# Re: What radius should I specify for a 40 $k_BT$ vortex?

> *I want ferroelectric nanospheres whose polarization circulates in a vortex at 300 K. My radius tolerance is ±2 Å. How do I get a size out of this plot?*

Use the black curve: it is the energy of the vortex relative to the same sphere with no polarization. The dotted line is your requirement, a gain of 40 $k_BT$. The curves come from a continuum model of an isotropic sphere without free charge, with round parameters rather than those of a named material, so treat the radius as a worked example until you have coefficients for yours.

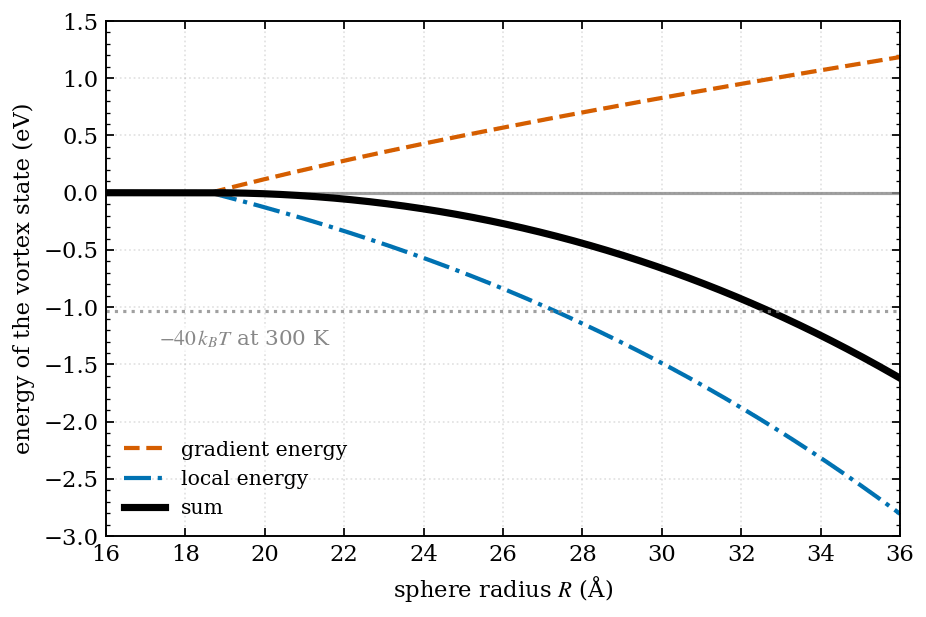

## From the curve to a specification

Find where the black curve meets the dotted line and read straight down. That is the smallest radius you can accept, so your nominal radius must be at least 2 Å larger. Rounded up, I would specify **35 Å** for the model material plotted here. Check the worst case: at 33 Å the black curve should still be below the dotted line.

The slope tells you what the tolerance costs. Between 32 and 34 Å the black curve drops by about 0.3 eV, or 0.15 eV per ångström. With $k_BT = 0.026$ eV, each ångström of radius is worth roughly 6 $k_BT$.

Near the onset, where the coloured curves leave zero, size buys much less. At 22 Å the local energy gained by polarizing (blue) is about −0.33 eV, but bending the polarization into a circle costs about 0.28 eV (orange). Only 0.05 eV is left, some 2 $k_BT$. The two curves start with nearly opposite slopes, so their sum starts flat. The radius at which a vortex first appears is therefore a poor design value.

The model keeps the vortex shape fixed and varies only its strength. Letting the shape relax can only lower the energy, so within the model the 35 Å choice errs on the safe side.

## If you want to store a bit

Then the decision changes. Suppose clockwise means 0 and anticlockwise means 1. Take the vortex axis and turn it through 180°: the circulation, seen from a fixed side, is now reversed. In an isotropic sphere every orientation along the way has the same energy, so the bit can flip without the polarization ever having to vanish. The depth of the black curve protects the *presence* of the vortex, not its *sense*.

No radius on this axis fixes that. For a memory, choose a material whose crystal anisotropy holds the axis in place, and apply your 40 $k_BT$ requirement to the barrier for turning it. That barrier needs a separate calculation. For particles that only have to be polarized, redraw the black curve with your material's coefficients, read off the new crossing, add your 2 Å, and order that radius.